# Thermal equilibrium as a symmetry of your resonator's Keldysh action

Dear colleague,

If every bath of your resonator has the same inverse temperature $\beta=1/(k_BT)$, its two-branch action is unchanged when time is reversed and each branch is shifted by half a thermal time in the imaginary direction. I derive this symmetry, extract the fluctuation relations from it, take its classical limit, and then attach baths at 4 K and 300 K, for which it breaks.

## Premises and conventions

The resonator is a model on-chip LC circuit. Its coordinate $x$ is the charge on the capacitor, its momentum $p$ the flux through the inductor and its "mass" $m$ the inductance:

$$H_S=\frac{p^2}{2m}+V(x),\qquad V(x)=\tfrac12 m\omega_0^2x^2+U(x).$$

$U$ is a time-independent polynomial with terms of third and higher degree. Time reversal keeps the charge and flips the flux, $x\to x$ and $p\to-p$, and so leaves $H_S$ unchanged.

Each bath $a$ is a continuum of harmonic oscillators, coupled through $-xF_a$ with $F_a$ linear in the oscillator coordinates. The baths start in the remote past in independent Gibbs states at $\beta_a$. I assume that the resonator has reached a steady state independent of its own initial state.

The index $\sigma=+$ marks the forward branch and $\sigma=-$ the backward branch. Paths carry the weight $e^{iS/\hbar}$, and

$$f(t)=\int\frac{d\omega}{2\pi}\,e^{-i\omega t}f(\omega).$$

To evaluate the action I use test paths whose Fourier transforms are smooth and fall, with all derivatives, faster than any exponential. Such paths extend to complex time, and sums, products and imaginary shifts of them stay in the class.

The transformation is

$$\mathcal T_\beta:\quad x_\sigma(t)\to x_\sigma(-t+i\sigma\beta\hbar/2),\qquad p_\sigma(t)\to -p_\sigma(-t+i\sigma\beta\hbar/2).$$

With $\lambda=\sqrt{m\omega_0}$, define the complex fields $\phi_\sigma=(\lambda x_\sigma+ip_\sigma/\lambda)/\sqrt{2\hbar}$ and $\phi^*_\sigma=(\lambda x_\sigma-ip_\sigma/\lambda)/\sqrt{2\hbar}$. The same transformation then reads

$$\phi_\sigma(t)\to\phi_\sigma^*(-t+i\sigma\beta\hbar/2),\qquad \phi^*_\sigma(t)\to\phi_\sigma(-t+i\sigma\beta\hbar/2).$$

Here $\phi_\sigma^*$ is the combination just defined, continued to complex time; it is not conjugated again after the continuation.

## The Hamiltonian part is invariant

Without baths the action is

$$S_H=\sum_\sigma\sigma\int dt\,\Big[p_\sigma\dot x_\sigma-\frac{p_\sigma^2}{2m}-V(x_\sigma)\Big].$$

Under $\mathcal T_\beta$ the product $p\dot x$ acquires one minus sign from $p$ and one from the reversed derivative. The term $p^2$ is even, and $V$ contains no $p$. The integrand $f$ therefore becomes the same function at the argument $-t+i\sigma\beta\hbar/2$.

After $t\to-t$ there remains a shift $t\to t+ia$ with $a=\sigma\beta\hbar/2$. The function $f(t+ia)$ has the Fourier transform $e^{a\omega}f(\omega)$, and a time integral is the value of the transform at $\omega=0$. Hence

$$\int dt\,f(t+ia)=\int dt\,f(t),$$

and $S_H$ is invariant. Time independence of $H_S$ enters here: an explicit $t$ in $V$ would not be shifted along with the path.

## What a bath adds

For one bath, let $C^>(t)=\langle F(t)F(0)\rangle$ and $C^<(t)=\langle F(0)F(t)\rangle$. Stationarity gives $C^<(t)=C^>(-t)$, so $C^<(\omega)=C^>(-\omega)$.

$F$ is linear in oscillators in a Gibbs state and has zero mean. Wick's theorem therefore gives the bath average of the contour-ordered exponential of $(i/\hbar)\sum_\sigma\sigma\int dt\,x_\sigma F_\sigma$ as a Gaussian. Its exponent equals $iS_B/\hbar$ with

$$S_B=\frac{i}{2\hbar}\sum_{\sigma\sigma'}\sigma\sigma'\int\frac{d\omega}{2\pi}\,x_\sigma(-\omega)\,C_{\sigma\sigma'}(\omega)\,x_{\sigma'}(\omega).$$

$C_{++}$ is time-ordered and $C_{--}$ anti-time-ordered. Operators on the backward branch stand to the left, so $C_{+-}=C^<$ and $C_{-+}=C^>$.

The Gibbs state supplies one more relation. With $\rho\propto e^{-\beta H_B}$, one has $\rho F(t)\rho^{-1}=F(t+i\beta\hbar)$. Cyclicity of the trace gives

$$C^>(t)=\mathrm{tr}[\rho F(t)F(0)]=\mathrm{tr}[\rho F(0)\,\rho F(t)\rho^{-1}]=C^<(t+i\beta\hbar),$$

and therefore the Kubo–Martin–Schwinger (KMS) relation

$$C^>(\omega)=e^{\beta\hbar\omega}C^<(\omega).$$

## The bath part is invariant at its own temperature

In frequency space the transformation is

$$x_\sigma(\omega)\to e^{-\sigma\beta\hbar\omega/2}\,x_\sigma(-\omega).$$

In the $++$ and $--$ terms the factors at $\omega$ and $-\omega$ cancel. The relabelling $\omega\to-\omega$ restores each term, because $C_{++}$ and $C_{--}$ are even: exchanging the two operators does not alter a time-ordered or an anti-time-ordered product.

The two mixed terms are equal, again by $\omega\to-\omega$ and $C^<(\omega)=C^>(-\omega)$. Together they are

$$S_{\rm mix}=-\frac{i}{\hbar}\int\frac{d\omega}{2\pi}\,C^<(\omega)\,x_+(-\omega)x_-(\omega).$$

Under $\mathcal T_\beta$ the product $x_+(-\omega)x_-(\omega)$ becomes $e^{\beta\hbar\omega}x_+(\omega)x_-(-\omega)$. Relabelling $\omega\to-\omega$ turns the kernel into $e^{-\beta\hbar\omega}C^>(\omega)$. The change of the action is thus

$$\Delta S=-\frac{i}{\hbar}\int\frac{d\omega}{2\pi}\,\big[e^{-\beta\hbar\omega}C^>(\omega)-C^<(\omega)\big]\,x_+(-\omega)x_-(\omega).$$

It vanishes for all test paths if and only if the bracket vanishes, which is the KMS relation at $\beta$. For several independent baths the correlators add. If all share one $\beta$, the sum obeys the KMS relation too, and

$$S[\mathcal T_\beta x,\mathcal T_\beta p]=S[x,p].$$

## Response and noise in the same action

Write $x_\pm=x_c\pm x_q/2$. Since $C_{++}+C_{--}=C^>+C^<$, the terms with two factors $x_c$ cancel. The rest is

$$S_B=\int\frac{d\omega}{2\pi}\Big[x_q(-\omega)\chi_F(\omega)x_c(\omega)+\frac{i}{2\hbar}N(\omega)x_q(-\omega)x_q(\omega)\Big],$$

where $\chi_F(t)=(i/\hbar)\theta(t)[C^>(t)-C^<(t)]$ and $N=\tfrac12(C^>+C^<)$. The imaginary part of $\chi_F(\omega)$ is $J(\omega)=[C^>(\omega)-C^<(\omega)]/(2\hbar)$.

I assume a Drude form with cutoff $\Lambda$:

$$\chi_F(\omega)=\frac{m\gamma\Lambda^2}{\Lambda-i\omega},\qquad \chi_F(\omega)-\chi_F(0)=\frac{i\omega m\gamma\Lambda}{\Lambda-i\omega}\ \to\ im\gamma\omega\quad(\Lambda\to\infty).$$

The static part $\chi_F(0)$ is cancelled by a term $\tfrac12\chi_F(0)x^2$ in the Hamiltonian. That term is a time-independent potential, so it is invariant by the argument for $V$. In the limit, $J=m\gamma\omega$.

The Gaussian integral over $p_\sigma$ replaces $p\dot x-p^2/2m$ by $m\dot x^2/2$, which is invariant in the same way. The harmonic part of the complete action is then

$$S_0=\int\frac{d\omega}{2\pi}\Big[x_q(-\omega)D(\omega)x_c(\omega)+\frac{i}{2\hbar}N(\omega)x_q(-\omega)x_q(\omega)\Big],\quad D=m(\omega^2-\omega_0^2+i\gamma\omega).$$

For several baths, $\gamma$ and $N$ are sums over baths.

## From symmetry to Ward identities

The transformation takes real paths to complex ones. I therefore prove the identities algebraically, without moving an integration contour.

Collect all Fourier components in a vector $X$, write $S_0=\tfrac12X^TAX$, and let $M$ be the matrix of $\mathcal T_\beta$. For $\gamma>0$ and $\omega_0>0$, $D(\omega)$ has no real zero, so $A$ is invertible and $\langle XX^T\rangle_0=i\hbar A^{-1}$. Invariance means $M^TAM=A$. Inverting this gives $A^{-1}=MA^{-1}M^T$, that is,

$$\langle XX^T\rangle_0=\langle (MX)(MX)^T\rangle_0.$$

Wick's theorem extends this to all harmonic moments. The anharmonic action $S_U$ satisfies $S_U[MX]=S_U[X]$, so for any polynomial $O$

$$\langle O[X]\,S_U[X]^k\rangle_0=\langle O[MX]\,S_U[MX]^k\rangle_0=\langle O[MX]\,S_U[X]^k\rangle_0 .$$

The identity thus holds at each order in $U$ at which the integrals converge:

$$\Big\langle\prod_jx_{\sigma_j}(\omega_j)\Big\rangle=e^{-\frac{\beta\hbar}{2}\sum_j\sigma_j\omega_j}\Big\langle\prod_jx_{\sigma_j}(-\omega_j)\Big\rangle .$$

In a steady state $\sum_j\omega_j=0$. The exponent then equals $-\beta\hbar\Omega_+$, where $\Omega_+$ is the sum of the frequencies on the forward branch.

**Two points.** Let $G^>$ and $G^<$ be the correlators of $x$, defined as for $F$ (with the mean subtracted if $U$ produces one). Choosing one $x_+$ and one $x_-$ gives $G^<(\omega)=e^{-\beta\hbar\omega}G^<(-\omega)$. Since $G^<(-\omega)=G^>(\omega)$,

$$G^>(\omega)=e^{\beta\hbar\omega}G^<(\omega).$$

The symmetrised noise is $N_x=\tfrac12(G^>+G^<)$, and the response $\chi$ has $\mathrm{Im}\,\chi=(G^>-G^<)/(2\hbar)$. Division yields the fluctuation-dissipation theorem,

$$N_x(\omega)=\hbar\coth\!\Big(\frac{\beta\hbar\omega}{2}\Big)\,\mathrm{Im}\,\chi(\omega).$$

**Any number of points.** Let $\mathcal A$ be the time-ordered product of the forward operators and $\mathcal B$ the anti-time-ordered product of the backward ones. The contour yields $\langle\mathcal B\mathcal A\rangle$. In a Gibbs state of a reversal-invariant total Hamiltonian, two steps act on it:

1. Time reversal gives $\langle\mathcal B\mathcal A\rangle=\langle\mathcal A'\mathcal B'\rangle$. The primes denote reversed times, with $\mathcal A'$ again time-ordered and $\mathcal B'$ again anti-time-ordered.
2. The KMS relation gives $\langle\mathcal A'\mathcal B'\rangle=\langle\mathcal B'\mathcal A'_{+i\beta\hbar}\rangle$, where the subscript shifts all times in $\mathcal A'$.

The shift multiplies the Fourier components by $e^{-\beta\hbar\Omega_+}$, as in the Ward identity. The Ward identities are therefore the KMS relations of every order combined with time reversal, for all correlators that the two-branch contour generates.

## Classical limit

Set $x_q=\hbar\tilde x$ and let $\hbar\to0$ at fixed $x_c$, $\tilde x$ and $\beta$. With $u=-t$, the transformation gives

$$x_c(t)\to\cos\!\Big(\frac{\beta\hbar\partial_u}{2}\Big)x_c(u)+\frac{i\hbar}{2}\sin\!\Big(\frac{\beta\hbar\partial_u}{2}\Big)\tilde x(u)\to x_c(u),$$

$$\tilde x(t)\to\cos\!\Big(\frac{\beta\hbar\partial_u}{2}\Big)\tilde x(u)+\frac{2i}{\hbar}\sin\!\Big(\frac{\beta\hbar\partial_u}{2}\Big)x_c(u)\to\tilde x(u)+i\beta\,\partial_ux_c(u).$$

In the action, $V(x_+)-V(x_-)\to\hbar\tilde xV'(x_c)$ and $N\to2m\gamma k_BT$. What remains is the Martin–Siggia–Rose action of a Langevin equation:

$$\frac S\hbar\to\int dt\,\big[-\tilde x\,(m\ddot x_c+m\gamma\dot x_c+V'(x_c))+im\gamma k_BT\,\tilde x^2\big].$$

Insert the limiting transformation, with dots now meaning $\partial_u$. The integrand becomes

$$-(\tilde x+i\beta\dot x_c)(m\ddot x_c-m\gamma\dot x_c+V')+im\gamma k_BT(\tilde x+i\beta\dot x_c)^2 .$$

The terms $+i\beta m\gamma\dot x_c^2$ and $-i\beta m\gamma\dot x_c^2$ cancel. The cross term $-2m\gamma\tilde x\dot x_c$ turns $+m\gamma\tilde x\dot x_c$ into $-m\gamma\tilde x\dot x_c$. The remainder $-i\beta\dot x_c(m\ddot x_c+V')$ is the derivative of $-i\beta(\tfrac12m\dot x_c^2+V)$ and integrates to zero for the test paths. The action is restored. In terms of the response field $\hat x=i\tilde x$ the map is $\hat x(t)\to\hat x(u)-\beta\,\partial_ux_c(u)$, which is Janssen's time-reversal symmetry.

## Two temperatures

Now let a cold bath ($c$) and a hot bath ($h$) damp the resonator at positive rates $\gamma_c$ and $\gamma_h$, and define $w_a=\gamma_a/(\gamma_c+\gamma_h)$. For each bath, $C_a^>-C_a^<=2\hbar m\gamma_a\omega$ together with its own KMS relation gives

$$C_a^<=2\hbar m\gamma_a\omega\,n_a,\qquad C_a^>=2\hbar m\gamma_a\omega\,(n_a+1),\qquad n_a=\frac{1}{e^{\hbar\omega/k_BT_a}-1}.$$

With $\bar n=w_cn_c+w_hn_h$, the bracket in $\Delta S$ is proportional to $e^{-\beta\hbar\omega}(\bar n+1)-\bar n$. At a given $\omega>0$ it vanishes for $\beta=1/(k_BT_{\rm eff})$ with

$$T_{\rm eff}(\omega)=\frac{\hbar\omega}{k_B\ln(1+1/\bar n(\omega))}.$$

The symmetry needs one value for all frequencies. Two limits rule this out:

- For $\omega\to0$, $n_a\to k_BT_a/\hbar\omega$, so $T_{\rm eff}\to\bar T=w_cT_c+w_hT_h$.
- For $\omega\to\infty$, the hot bath dominates and $\ln(1+1/\bar n)=\hbar\omega/k_BT_h-\ln w_h+o(1)$, so $T_{\rm eff}\to T_h$.

The limits differ because $T_c<T_h$ and $w_c>0$. Hence no $\beta$ makes the action symmetric. In the classical limit, however, the noise is $2m\gamma k_B\bar T$ at every frequency, and the reduced action of $x$ regains Janssen's symmetry at $\bar T$.

For the harmonic resonator ($U=0$) the broken relation appears directly in the spectrum. Inverting $S_0$ gives $\chi=-1/D$ and $N_x=|\chi|^2N$, while $\mathrm{Im}\,\chi=|\chi|^2J$ with $J=m\gamma\omega$. Since $G^{>}=N_x+\hbar\,\mathrm{Im}\,\chi$ and $G^<=N_x-\hbar\,\mathrm{Im}\,\chi$,

$$\frac{G^>(\omega)}{G^<(\omega)}=\frac{C^>(\omega)}{C^<(\omega)}=1+\frac1{\bar n(\omega)},\qquad N_x=\hbar\,(2\bar n+1)\,\mathrm{Im}\,\chi .$$

## Numbers for the resonator

Take $T_c$ = 4 K and $T_h$ = 300 K, an assumed resonance frequency $\omega_0/2\pi$ = 200 GHz and an assumed hot share of the damping $w_h$ = 0.01. The results belong to this model, with $U=0$. The last column gives the logarithm that the cold bath alone would produce, $\hbar\omega/k_BT_c$.

| Frequency (GHz) | $\bar n$ | $\ln(G^>/G^<)$ | $T_{\rm eff}$ (K) | Cold bath alone |
|---|---|---|---|---|
| 200 | 0.406 | 1.24 | 7.73 | 2.40 |
| 400 | 0.160 | 1.98 | 9.68 | 4.80 |
| 600 | 0.100 | 2.40 | 12.0 | 7.20 |

The low-frequency limit is $\bar T$ = 6.96 K, and $T_{\rm eff}$ rises down the table. Suppose you calibrate a temperature at $\omega_0$ from $G^>/G^<$ and insert it in the fluctuation-dissipation theorem at $2\omega_0$. The model's noise there exceeds the prediction by 11.6 percent. That excess is the broken Ward identity: the temperature that satisfies it at $\omega_0$ fails at $2\omega_0$.

The effective temperature leaves $\bar T$ at low frequency and climbs towards $T_h$, which it has not yet reached at the right edge; a single $\beta$ would require a horizontal line. The curve shows $T_{\rm eff}(\omega)$ on logarithmic axes for fixed $T_c$ = 4 K, $T_h$ = 300 K and $w_h$ = 0.01.

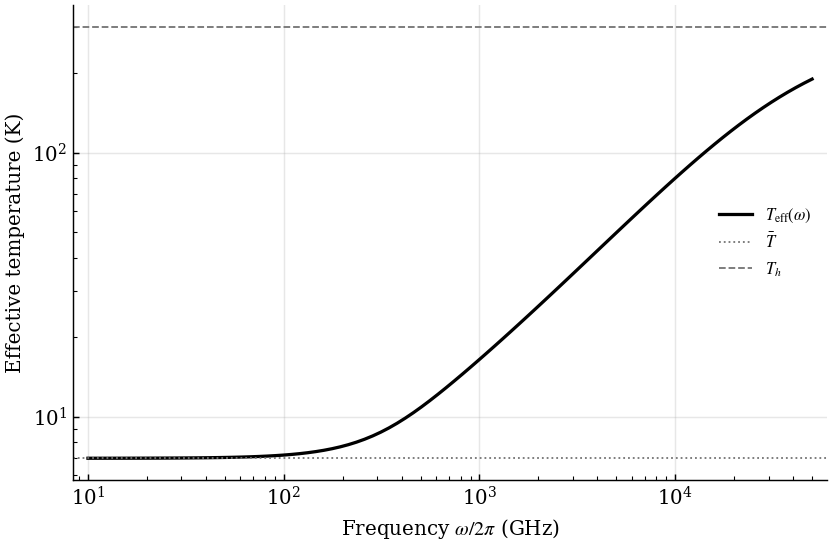

